\section*{Premises and sign conventions}

I want the angle between a silicon dangling bond and its three back bonds, starting from the hyperfine tensor of the $^{29}\mathrm{Si}$ nucleus that carries the dangling bond. The route has two parts: orthogonality turns an $s$ fraction into an angle, and the hyperfine tensor supplies the $s$ fraction. I work from these premises.

\begin{enumerate}
\item The silicon atom has four real, orthonormal valence orbitals $s,p_x,p_y,p_z$. For a unit vector $\mathbf n$ I write $p_{\mathbf n}=n_xp_x+n_yp_y+n_zp_z$, so that $\langle p_{\mathbf n}|p_{\mathbf m}\rangle=\mathbf n\cdot\mathbf m$ and $\langle s|p_{\mathbf n}\rangle=0$.
\item Four real, orthonormal hybrids $h_0,h_1,h_2,h_3$ span the same space. The dangling hybrid $h_0$ points along $+z$ and has $s$ fraction $c$, with $0<c<1$. The back-bond hybrids $h_1,h_2,h_3$ are equivalent: they share one $s$ fraction $b$.
\item Each back bond lies along the axis of its hybrid.
\item The unpaired electron occupies the normalised orbital $\psi=\sqrt{\eta}\,h_0+\chi$. The part $\chi$ is orthogonal to $h_0$, sits on other atoms, and is taken to contribute nothing to the coupling at this nucleus, either by itself or through its cross term with $h_0$. All other electrons are paired and leave no spin density.
\item The hyperfine coupling consists of the Fermi contact term and the magnetic dipole term. The nucleus has spin $1/2$, the electron $g$ factor is isotropic, the electron spin is quantised along the applied field, and the nuclear Zeeman energy is dropped.
\end{enumerate}

The hybrids are
\begin{equation}
h_0=\sqrt{c}\,s+\sqrt{1-c}\,p_z,\qquad
h_i=\sqrt{b}\,s+\sqrt{1-b}\,p_{\mathbf n_i},\quad i=1,2,3 .
\label{hybrids}
\end{equation}
I take all square roots as non-negative and choose the phases of $s$ and $p$ so that their radial functions are both positive in the bonding region. The two terms of $h_i$ then add along $+\mathbf n_i$ and subtract along $-\mathbf n_i$, so the larger lobe points along $+\mathbf n_i$. The angle I am after is $\theta_i$, defined by $\cos\theta_i=\hat{\mathbf z}\cdot\mathbf n_i$.

\section*{From the $s$ fraction to the angle}

First I fix $b$. The four hybrids form a complete orthonormal set in the valence space, so the squared projections of the normalised orbital $s$ on them add up to one:
\begin{equation}
\sum_{k=0}^{3}|\langle s|h_k\rangle|^2=c+3b=1
\quad\Longrightarrow\quad
b=\frac{1-c}{3},\qquad 1-b=\frac{2+c}{3}.
\label{sumrule}
\end{equation}

Next I impose orthogonality between the dangling hybrid and a back bond:
\begin{equation}
0=\langle h_0|h_i\rangle=\sqrt{cb}+\sqrt{(1-c)(1-b)}\,\cos\theta_i .
\label{orth}
\end{equation}
Both $1-c$ and $1-b$ are positive, so I may divide by the root. The result does not depend on $i$, and I drop the index:
\begin{equation}
\cos\theta=-\sqrt{\frac{c\,b}{(1-c)(1-b)}}
=-\sqrt{\frac{c(1-c)/3}{(1-c)(2+c)/3}}
=-\sqrt{\frac{c}{2+c}} .
\label{angle}
\end{equation}
The minus sign follows from the phase convention: the back bonds lean away from the lobe of the dangling orbital, and $\theta>\pi/2$.

I still have to show that three such back bonds can be mutually orthogonal. For $i\neq j$, with $\phi$ the angle between $\mathbf n_i$ and $\mathbf n_j$,
\begin{equation}
0=\langle h_i|h_j\rangle=b+(1-b)\cos\phi
\quad\Longrightarrow\quad
\cos\phi=-\frac{b}{1-b}=-\frac{1-c}{2+c}.
\label{mutual}
\end{equation}
If $\Delta$ is the difference between the azimuths of the two bonds about $z$, spherical geometry gives $\cos\phi=\cos^2\theta+\sin^2\theta\cos\Delta$. From Eq.~(\ref{angle}), $\sin^2\theta=2/(2+c)$, hence
\begin{equation}
\cos\Delta=\frac{\cos\phi-\cos^2\theta}{\sin^2\theta}
=\frac{-(1-c)-c}{2}=-\frac12 .
\label{azimuth}
\end{equation}
The three azimuths are therefore spaced by $2\pi/3$, which closes the full circle. The geometry exists for every $c$ in the stated interval, and its threefold symmetry follows from equal $s$ fractions and orthogonality.

Two limits check the formula. At $c=1/4$ all four hybrids have the same $s$ fraction, and Eqs.~(\ref{angle}) and (\ref{mutual}) both give the tetrahedral cosine $-1/3$. As $c\to0$, $\theta\to\pi/2$: the back bonds become coplanar and the dangling orbital becomes a pure $p$ orbital.

The plot below shows both angles, $\theta$ from Eq.~(\ref{angle}) and $\phi$ from Eq.~(\ref{mutual}), as functions of $c$. As $c$ grows, $\theta$ increases and $\phi$ decreases: the back bonds fold away from the dangling lobe and close up on one another. The curves cross at $c=1/4$, where both angles equal the tetrahedral value of $109.5^\circ$.

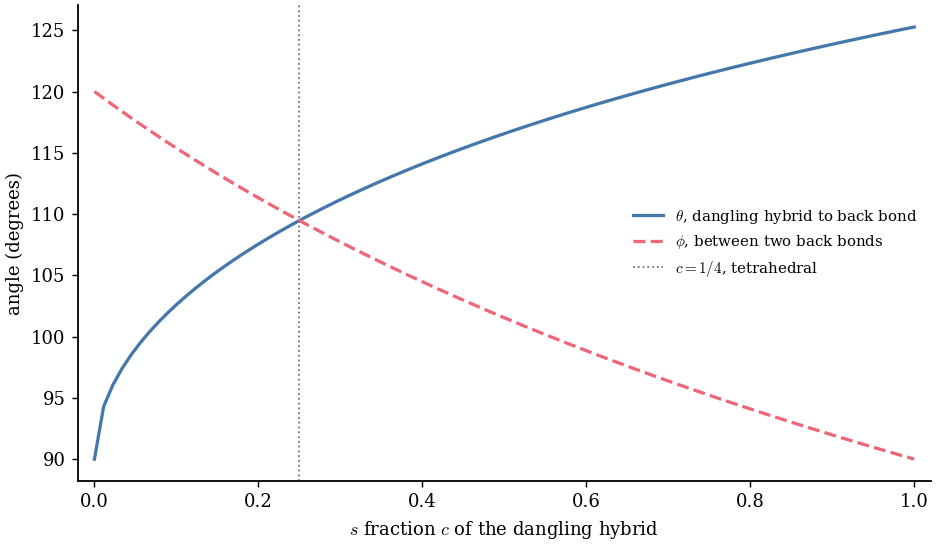

\section*{From the hyperfine tensor to the $s$ fraction}

I divide all hyperfine energies by $g\mu_B$ and so express them as magnetic fields. With $K=\mu_0g_n\mu_N/(4\pi)$, where $g_n$ is the nuclear $g$ factor, the isotropic part is
\begin{equation}
a=\frac{8\pi}{3}K|\psi(0)|^2 .
\label{contact}
\end{equation}
A $p$ orbital vanishes at its own nucleus, so $|\psi(0)|^2=\eta c\,|s(0)|^2$ under premise 4.

The density that enters the dipolar part is
\begin{equation}
\eta h_0^2=\eta\left[c\,s^2+2\sqrt{c(1-c)}\,s\,p_z+(1-c)\,p_z^2\right].
\label{density}
\end{equation}
It is symmetric about $z$, and the dipolar tensor is traceless. The tensor therefore has the form $\mathrm{diag}(-t,-t,2t)$, and its $zz$ element suffices:
\begin{equation}
2t=K\left\langle\frac{3x^2-1}{r^3}\right\rangle,\qquad x=\frac{z}{r}.
\label{dipolar}
\end{equation}
I do the angular integral first. The three terms of Eq.~(\ref{density}) vary with angle as $1$, $x$ and $x^2$. The first gives zero because $\int_{-1}^{1}(3x^2-1)\,dx=0$, and the second gives zero because its integrand is odd. For the third, the normalised angular density in $x$ is $3x^2/2$, so
\begin{equation}
\int_{-1}^{1}\frac{3x^2}{2}(3x^2-1)\,dx=\frac32\left(\frac65-\frac23\right)=\frac45 .
\label{angular}
\end{equation}
Hence $2t=\frac45\,\eta(1-c)K\langle r^{-3}\rangle_p$. I define the couplings of one electron in a pure $s$ and in a pure $p$ orbital of the atom,
\begin{equation}
a_s=\frac{8\pi}{3}K|s(0)|^2,\qquad t_p=\frac25K\langle r^{-3}\rangle_p ,
\label{atomic}
\end{equation}
and obtain
\begin{equation}
a=\eta\,c\,a_s,\qquad t=\eta\,(1-c)\,t_p .
\label{pair}
\end{equation}
All four couplings carry the sign of $K$. It cancels in $a/a_s$ and $t/t_p$, so from here on I use magnitudes.

With $u=a/a_s$ and $v=t/t_p$, Eq.~(\ref{pair}) reads $u=\eta c$ and $v=\eta(1-c)$. Adding the two gives $\eta$, and dividing the first by the sum gives $c$:
\begin{equation}
\eta=u+v,\qquad c=\frac{u}{u+v}.
\label{fraction}
\end{equation}
The weight $\eta$ drops out of $c$, so spin density lost to other atoms does not bias the angle within these premises. Inserting $c$ into Eq.~(\ref{angle}) ties the angle directly to the tensor:
\begin{equation}
\cos\theta=-\sqrt{\frac{c}{2+c}}=-\sqrt{\frac{u}{3u+2v}} .
\label{final}
\end{equation}

\section*{What a doublet splitting measures}

In an amorphous oxide the defect axes point in all directions, so I need the link between a splitting and $a$. Let the field make an angle $\beta$ with the defect axis. For electron spin projection $m_S=\pm1/2$ the nucleus sees a coupling vector with components $(a+2t)\cos\beta$ along the axis and $(a-t)\sin\beta$ across it, multiplied by $m_S$. The direction of this vector defines one nuclear quantisation axis for both values of $m_S$, and the nuclear projection on it, $m=\pm1/2$, is conserved in the electron spin transition. At fixed microwave frequency $\nu$ the resonance fields are $h\nu/(g\mu_B)-m\,\delta(\beta)$, and their separation is
\begin{equation}
\delta(\beta)=\sqrt{(a+2t)^2\cos^2\beta+(a-t)^2\sin^2\beta}
= a+t(3\cos^2\beta-1)+O(t^2/a).
\label{splitting}
\end{equation}
Over a uniform distribution of axes $\cos^2\beta$ averages to $1/3$, and the term linear in $t$ vanishes. To first order in $t/a$ the mean splitting is the isotropic coupling $a$.

\section*{Illustration: an E$'_\gamma$ centre in amorphous SiO$_2$}

I model the centre as one silicon atom with a dangling hybrid and three equivalent back bonds to oxygen. I read the given splitting of 42 mT as the orientational mean, so $a=42$ mT. The other three inputs are assumed model parameters: a dipolar part $t=2$ mT, and atomic couplings $a_s=160$ mT and $t_p=4$ mT. The angle below is therefore a result of this model.

The reduced couplings are
\begin{equation}
u=\frac{a}{a_s}=0.2625,\qquad v=\frac{t}{t_p}=0.500,
\end{equation}
and Eq.~(\ref{fraction}) gives
\begin{equation}
\eta=0.762,\qquad c=0.344.
\end{equation}
The weight $\eta$ is below one, as the normalisation of $\psi$ requires. Equation~(\ref{final}) then yields
\begin{equation}
\cos\theta=-0.383,\qquad \theta=112.5^\circ ,
\end{equation}
and Eq.~(\ref{mutual}) puts the angle between two back bonds at $\phi=106.2^\circ$. Since $c$ exceeds $1/4$, the back bonds are folded further away from the dangling lobe than in a tetrahedron.

Two checks concern the inputs. With these values, the average of the full square root in Eq.~(\ref{splitting}) exceeds $a$ by 0.13\%, which is the error made by setting the mean splitting equal to $a$. For the assumed $t$, I differentiate Eqs.~(\ref{angle}) and (\ref{fraction}):
\begin{equation}
\frac{d\theta}{dc}=\frac{1}{(2+c)\sqrt{2c}},\qquad
\frac{\partial c}{\partial\ln t}=-c(1-c),\qquad
\frac{\partial\theta}{\partial\ln t}=-\frac{1-c}{2+c}\sqrt{\frac c2}.
\end{equation}
To first order, raising $t$ by 1\% changes $\theta$ by $-0.066^\circ$. A larger dipolar part means more $p$ character in the dangling orbital and a flatter set of back bonds. For the stated inputs, the model's back-bond angle is $\theta=112.5^\circ$.